Dear Ines,

In thermal equilibrium, the noise of a phonon follows from its response and the temperature, and that of an electron level from its response, the temperature and the chemical potential. The six problems below derive this from the Boltzmann weights and end with the damped optical phonon of silicon.

CONVENTIONS

β = 1/(k_B T), and ζ = +1 for bosons, ζ = −1 for fermions. Operators evolve as a(t) = exp(iHt/ħ) a exp(−iHt/ħ), and G(ω) = ∫dt exp(iωt) G(t). The functions are

G^>(t) = −(i/ħ) ⟨a(t) a†(0)⟩
G^<(t) = −ζ (i/ħ) ⟨a†(0) a(t)⟩
G^R(t) = θ(t) [G^>(t) − G^<(t)]
G^A(t) = −θ(−t) [G^>(t) − G^<(t)]
G^K = G^> + G^<
A = i (G^R − G^A)

Averages use ρ = exp[−β(H − μN)]/Z with finite Z. H is independent of time and commutes with N, and a lowers N by one. I abbreviate x = β(ħω − μ).

PROBLEM 1. The KMS condition

Show that G^>(ω) = ζ exp(x) G^<(ω), whatever interactions H contains.

Solution. Take common eigenstates |n⟩ of H and N, with energies E_n, particle numbers N_n and weights p_n = exp[−β(E_n − μN_n)]/Z. Let the spectrum be discrete; a continuum is reached as a limit of such spectra. Inserting a complete set of states gives

⟨a(t) a†(0)⟩ = Σ_nm p_n |a_nm|² exp[i(E_n − E_m)t/ħ].

In the other ordering the same matrix elements and phases appear, but the state m comes first:

⟨a†(0) a(t)⟩ = Σ_nm p_m |a_nm|² exp[i(E_n − E_m)t/ħ].

The Fourier transform turns each phase into 2π δ(ω − (E_m − E_n)/ħ). Every term therefore has E_m − E_n = ħω. Since a lowers N by one, a_nm vanishes unless N_m = N_n + 1. Hence

p_n/p_m = exp[β(E_m − E_n − μ)] = exp(x)

in every term, and this common factor can be taken out of the sum. The factor ζ comes from the definition of G^<, which proves the claim. Interactions change the E_n and the a_nm, but not this ratio.

In the time domain the same statement reads

⟨a(t) a†(0)⟩ = exp(−βμ) ⟨a†(0) a(t + iħβ)⟩.

PROBLEM 2. From KMS to the Keldysh function

Express G^<, G^> and G^K through A, for fermions and for bosons.

Solution. Since θ(t) + θ(−t) = 1, the definitions give G^R − G^A = G^> − G^<, so G^> − G^< = −iA.

Fermions: KMS reads G^> = −exp(x) G^<. Then −[exp(x) + 1] G^< = −iA. With f = 1/[exp(x) + 1] and exp(x) f = 1 − f,

G^< = i f A
G^> = −i (1 − f) A
G^K = −i (1 − 2f) A = tanh(x/2) (G^R − G^A).

Bosons, for x ≠ 0: KMS reads G^> = exp(x) G^<. Then [exp(x) − 1] G^< = −iA. With n_B = 1/[exp(x) − 1] and exp(x) n_B = 1 + n_B,

G^< = −i n_B A
G^> = −i (1 + n_B) A
G^K = −i (1 + 2n_B) A = coth(x/2) (G^R − G^A).

A may have any shape that the interactions give it. The thermal factor is evaluated at the running frequency ω, not at the centre of a line.

PROBLEM 3. A level with Coulomb repulsion

A model quantum dot has one orbital of energy ε for each spin and a repulsion U when both are filled. Find the mean occupation n of the spin-up orbital from G^< = i f A.

Solution. The four states are empty, up, down and double, with weights p_0, p_↑, p_↓ and p_2. Removing an up electron connects up to empty, with energy difference ε, and double to down, with difference ε + U. Problem 1 then gives

A(ω) = (2π/ħ) [(p_0 + p_↑) δ(ω − ε/ħ) + (p_↓ + p_2) δ(ω − (ε + U)/ħ)].

The second weight is the occupation of the down orbital, which equals n by spin symmetry. The first is 1 − n. At equal times

n = −iħ G^<(t=0) = ħ ∫dω/(2π) f A = (1 − n) f_1 + n f_2,

where f_1 and f_2 are the Fermi functions at ε and ε + U. Therefore

n = f_1/(1 + f_1 − f_2).

Take T = 300 K and the assumed values ε − μ = −10 meV and U = 50 meV. Then f_1 = 0.596, f_2 = 0.175 and n = 0.419. The repulsion lowers the occupation below f_1. It does so through A, while f keeps its form.

PROBLEM 4. The noise of a coordinate

Let Q be a Hermitian, mass-weighted phonon coordinate, and let ρ = exp(−βH)/Z. Write D for the functions above with a = a† = Q, ζ = +1 and μ = 0. Express the symmetrised noise

S(ω) = ½ ∫dt exp(iωt) ⟨Q(t)Q(0) + Q(0)Q(t)⟩

through the retarded function, for ω ≠ 0.

Solution. With μ = 0 the weights depend on energy alone, so Problem 1 goes through without the rule on N_m − N_n. It gives D^>(ω) = exp(βħω) D^<(ω), and Problem 2 gives

D^K = coth(βħω/2) (D^R − D^A).

The average of the commutator, ⟨[Q(t), Q(0)]⟩, is imaginary because Q is Hermitian, and odd in t because equilibrium is stationary. So D^R(t) is real and D^A(t) = D^R(−t). In frequency space D^A is the complex conjugate of D^R, and D^R − D^A = 2i Im D^R. By definition S = (iħ/2) D^K, hence

S(ω) = −ħ coth(βħω/2) Im D^R(ω).

This is the fluctuation-dissipation relation in the form you can use at the bench. If a force F enters the Hamiltonian as −F(t)Q, the Kubo formula gives the linear response δ⟨Q⟩(ω) = −D^R(ω) F(ω). The factor −Im D^R is thus the absorptive part of the response.

For βħω → 0, coth(βħω/2) tends to 2/(βħω), and the relation becomes the classical one, S_cl = −2k_B T Im D^R/ω.

PROBLEM 5. The damped mode

Suppose the mean coordinate obeys

d²⟨Q⟩/dt² + γ d⟨Q⟩/dt + Ω²⟨Q⟩ = F(t), with γ > 0,

and that the correlations of Q decay in time, so that S has no δ(ω) term. Find A(ω), check its normalisation, and obtain ⟨Q²⟩.

Solution. For time dependence exp(−iωt), the equation gives ⟨Q⟩ = F/(Ω² − ω² − iγω). Comparison with −D^R F yields

D^R(ω) = 1/(ω² − Ω² + iγω)
A(ω) = −2 Im D^R = 2γω/[(ω² − Ω²)² + γ²ω²].

The commutator [Q, dQ/dt] = iħ demands ∫dω ωA/(2π) = 1, as the time derivative of D^> − D^< at t = 0 shows. To check it, put y = ω/Ω and g = γ/Ω. The integral is

(2/π) g ∫_0^∞ dy y²/[(y² − 1)² + g²y²].

Replacing y by 1/y changes the numerator y² into 1 and leaves the value unchanged. The mean of the two forms is

(g/π) ∫_0^∞ dy (1 + 1/y²)/[(y − 1/y)² + g²].

With s = y − 1/y this becomes (g/π) ∫ds/(s² + g²) over the whole real line, which is 1. The normalisation holds for every γ > 0.

The variance is the integral of the noise, ⟨Q²⟩ = ∫dω S/(2π). With b = βħΩ,

⟨Q²⟩ = ½ (ħ/Ω) V
V = (2/π) ∫_0^∞ dy coth(by/2) g y/[(y² − 1)² + g²y²].

For g → 0, split the integrand, including the prefactor 2/π, into coth(by/2)/y and the normalised weight (2/π) g y²/[(y² − 1)² + g²y²]. Away from y = 1 the weight vanishes in proportion to g, and its y² cancels the 1/y² growth of the first factor at small y. The whole unit area gathers at y = 1, so

V → coth(b/2) = 1 + 2n_B(Ω).

The 1 is the zero-point part and 2n_B the thermal part.

PROBLEM 6. The optical phonon of silicon

Apply the relation to the transverse optical phonon of silicon at T = 300 K. The compiled frequency is 517 cm⁻¹ at this temperature (Ioffe Institute). Describe the mode by Problem 5, with this frequency as Ω and an assumed damping ħγ = 0.5 meV. Find

(a) the ratio r = D^>(Ω)/D^<(Ω),
(b) the noise at Ω relative to the classical formula,
(c) the effect of the damping on ⟨Q²⟩,
(d) the temperature that belongs to a measured r of 10.

Solution. The wavenumber ν gives ħΩ = hcν = 64.1 meV, and b = ħΩ/(k_B T) = 2.48.

(a) KMS gives r = exp(b) = 11.9, and the Bose function is n_B(Ω) = 0.0914. The sums of Problem 1 show what r compares. D^> at positive ω collects transitions that raise the energy of the system by ħω, and D^< collects those that lower it. By Fermi's golden rule, a weak probe coupled linearly to Q deposits quanta ħΩ at r times the rate at which it picks them up, if its own strength is the same for both processes.

The damping does not enter r at a given frequency. Across the line r does vary: from ω = Ω − γ/2 to ω = Ω + γ/2 it grows by the factor exp(βħγ) = 1.020.

(b) At ω = Ω the retarded function is −i/(γΩ), so

S(Ω) = ħ coth(b/2)/(γΩ).

The classical formula gives 2k_B T/(γΩ²). The ratio of the two is (b/2) coth(b/2) = 1.47, and γ cancels from it. At this temperature the classical formula thus gives too little noise at the phonon frequency.

The comparison in (b) of the noise at Ω with the classical formula is plotted here against temperature, with ħΩ held at 64.1 meV and both results multiplied by γΩ/ħ, so that γ drops out. On cooling, the full noise levels off at its zero-point value of 1, while the classical noise keeps falling in proportion to T. On heating, the two curves draw together.

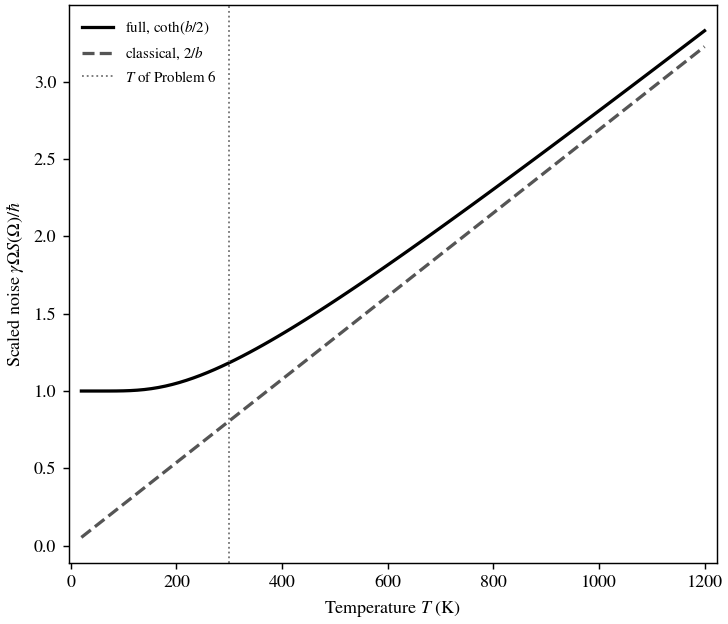

(c) Here g = γ/Ω = 0.00780. The undamped limit is coth(b/2) = 1.1829, while the integral of Problem 5 gives V = 1.1822. In this model the damping lowers ⟨Q²⟩ by 0.061 %.

(d) Solving r = exp[ħΩ/(k_B T)] for the temperature gives

T = ħΩ/(k_B ln r) = 323 K

for r = 10, with Ω kept at the value above. To first order, a relative error δr/r produces a relative error (δr/r)/ln r in T. If your ratio is uncertain by 5 %, the temperature is uncertain by 7.0 K. The thermometer needs no value of γ and no model of the line shape. It rests on thermal equilibrium and on comparing D^> and D^< at one and the same frequency.

Yours,
Henrik